\section*{Langer's formula beyond the harmonic approximation: the dc SQUID}

Langer's formula assumes that the energy is quadratic around the minimum and the saddle. We derive the first correction for a dc SQUID escaping from its zero-voltage state.

\subsection*{Model}

Take two identical junctions with critical current $I_0$, zero capacitance and shunt resistance $R$ with classical Johnson noise. The symmetric loop has inductance $L$, zero applied flux and bias current $2\gamma I_0$, with $0<\gamma<1$. Let $x$ and $y$ be half the sum and half the difference of the junction phases. In units of $E_0=\hbar I_0/e$ the energy is
\begin{equation}
u=-\cos x\cos y-\gamma x+\tfrac12 by^2,\qquad b=\frac{\hbar}{eLI_0}.
\end{equation}
The probability density obeys
\begin{equation}
\partial_tP=\omega\,\nabla\cdot(P\nabla u+\epsilon\nabla P),\qquad
\omega=\frac{2eRI_0}{\hbar},\quad \epsilon=\frac{k_BT}{E_0},
\end{equation}
so the transport matrix is $M=\omega\mathbf{1}$.

Write $c=\sqrt{1-\gamma^2}$ and $K(x)=b+\cos x$, and assume $b>c$. The minimum $(\arcsin\gamma,0)$ and the saddle $(\pi-\arcsin\gamma,0)$ have Hessians $H_m=\mathrm{diag}(c,K_m)$ and $H_s=\mathrm{diag}(-c,K_s)$, with $K_{m,s}=b\pm c$. The barrier is $\Delta u=2c-2\gamma\arccos\gamma$. We expand in $\epsilon$ at fixed $\gamma$ and $b$.

\subsection*{Where the assumption enters}

Define the rate as stationary flux over well population. With $w=e^{-u/\epsilon}$, Dirichlet's principle gives
\begin{equation}
k=\omega\epsilon\frac{D}{Z},\qquad
D=\min_q\int w\,|\nabla q|^2\,dx\,dy,\qquad
Z=\int_{\rm well}w\,dx\,dy,
\end{equation}
where $q=0$ near the minimum and $q=1$ near the next minimum downhill. Among functions of $x$ alone, the minimiser $q_0$ and its value $J$ satisfy
\begin{equation}
q_0'=\frac{J}{W},\qquad \frac1J=\int_{\rm barrier}\frac{dx}{W},\qquad W(x)=\int w\,dy.
\end{equation}

The harmonic assumption enters twice. It makes $Z$ and $1/J$ Gaussian integrals. It also decouples $y$ from $x$, so that $D=J$ and the flux, proportional to $w\nabla q$, follows the unstable eigenvector. The result is Langer's formula,
\begin{equation}
k_L=\frac{\lambda_+}{2\pi}\sqrt{\frac{\det H_m}{|\det H_s|}}\,e^{-\Delta u/\epsilon}
=\frac{\omega c}{2\pi}\sqrt{\frac{K_m}{K_s}}\,e^{-\Delta u/\epsilon},
\end{equation}
where $\lambda_+=\omega c$ is the positive eigenvalue of $-MH_s$.

\subsection*{First correction}

\paragraph{Non-Gaussian weights.} Near both stationary points, keeping the $y^4$ term gives
\begin{equation}
W=\sqrt{\frac{2\pi\epsilon}{K}}\,e^{-u(x,0)/\epsilon}\left[1+\frac{\epsilon\cos x}{8K^2}\right].
\end{equation}
Laplace's method multiplies the Gaussian value of $\int fe^{-\phi/\epsilon}dx$ by $1+\epsilon B$, where, at the minimum of $\phi$,
\begin{equation}
B=\frac{f''}{2f\phi''}-\frac{f'\phi'''}{2f(\phi'')^2}-\frac{\phi''''}{8(\phi'')^2}+\frac{5(\phi''')^2}{24(\phi'')^3}.
\end{equation}
Take $\phi=\pm u(x,0)$ and $f=K^{\mp1/2}$, with upper signs for the well, and include the bracket in $W$. Then $Z$ gains a factor $1+\epsilon A_m$ and $1/J$ a factor $1+\epsilon A_s$:
\begin{equation}
A_m=\frac{3c^2+5\gamma^2}{24c^3}+\frac{1}{4c^2K_m}+\frac{c^2+3\gamma^2}{8cK_m^2},
\end{equation}
\begin{equation}
A_s=\frac{3c^2+5\gamma^2}{24c^3}+\frac{1}{4c^2K_s}+\frac{c^2-\gamma^2}{8cK_s^2}.
\end{equation}

\paragraph{Bent flux.} Put $q=q_0+\eta$. After integration by parts, the term of $D$ linear in $\eta$ is $-2J\int\eta\,\partial_x(w/W)\,dx\,dy$. Since $K'=-\gamma$ at the saddle, to leading order
\begin{equation}
\partial_x\frac{w}{W}=\frac{\gamma h}{2K_s}\,\frac{w}{W},\qquad h(y)=\frac{K_sy^2}{\epsilon}-1.
\end{equation}
By orthogonality of Hermite polynomials, $\eta=g(\xi)h(y)$, with $\xi$ the displacement in $x$ from the saddle. The Gaussian averages $\langle h^2\rangle=2$ and $\langle(h')^2\rangle=4K_s/\epsilon$ give
\begin{equation}
D-J=\min_g\int\left[2W(g')^2+\frac{4K_s}{\epsilon}Wg^2-\frac{2\gamma J}{K_s}g\right]d\xi,
\end{equation}
where $W\propto e^{c\xi^2/2\epsilon}$. The Euler--Lagrange equation and its decaying solution are
\begin{equation}
-(Wg')'+\frac{2K_s}{\epsilon}Wg=\frac{\gamma J}{2K_s},\qquad
g=\frac{\epsilon\gamma J}{2K_s(c+2K_s)W}.
\end{equation}
The minimum equals half the linear term, so
\begin{equation}
D=J(1-\epsilon A_d),\qquad A_d=\frac{\gamma^2}{2K_s^2(c+2K_s)}.
\end{equation}
Altogether, to first order in $\epsilon$,
\begin{equation}
k=k_L(1-\epsilon A),\qquad A=A_m+A_s+A_d.
\end{equation}

\subsection*{Size in a model SQUID}

Assume $I_0=5\,\mu$A, $R=2\,\Omega$ and the two inductances tabulated below. At $T=4.2$~K and $\gamma=0.8$, we have $\epsilon=0.0176$ and a barrier of $9.67\,k_BT$.

\begin{center}
\begin{tabular}{ccccccc}
$L$ (nH) & $K_s$ & $k_L$ (ms$^{-1}$) & $A_m$ & $A_s$ & $A_d$ & $\epsilon A$ (\%)\\
\hline
0.1 & 0.716 & 299 & 1.32 & 1.68 & 0.31 & 5.8\\
0.15 & 0.278 & 422 & 1.51 & 2.57 & 3.59 & 13.5
\end{tabular}
\end{center}

The correction lowers the model's rate by the percentage in the last column. Flux bending is the smallest of the three terms at the lower inductance and the largest at the higher one, although the barrier is the same.

The inductance $L$ is varied in the figure, which shows $A$ and its three terms at fixed $I_0=5\,\mu$A and $\gamma=0.8$. The non-Gaussian terms $A_m$ and $A_s$ change little over this range, while $A_d$ grows by about three orders of magnitude as $K_s$ falls and overtakes both. It drives the total towards the line $\epsilon A=1$, drawn for $T=4.2$ K, where the correction would be as large as Langer's rate itself.

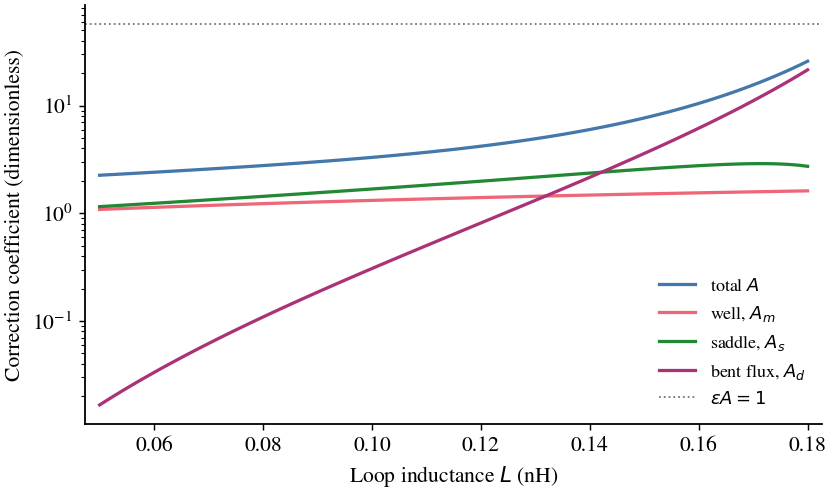

As $L$ approaches $\hbar/(eI_0c)=0.219$~nH from below, $K_s\to0$ and $A\simeq(c^2+3\gamma^2)/(8cK_s^2)$. At fixed bias, a small correction therefore requires $\epsilon\ll K_s^2$ as well as a high barrier.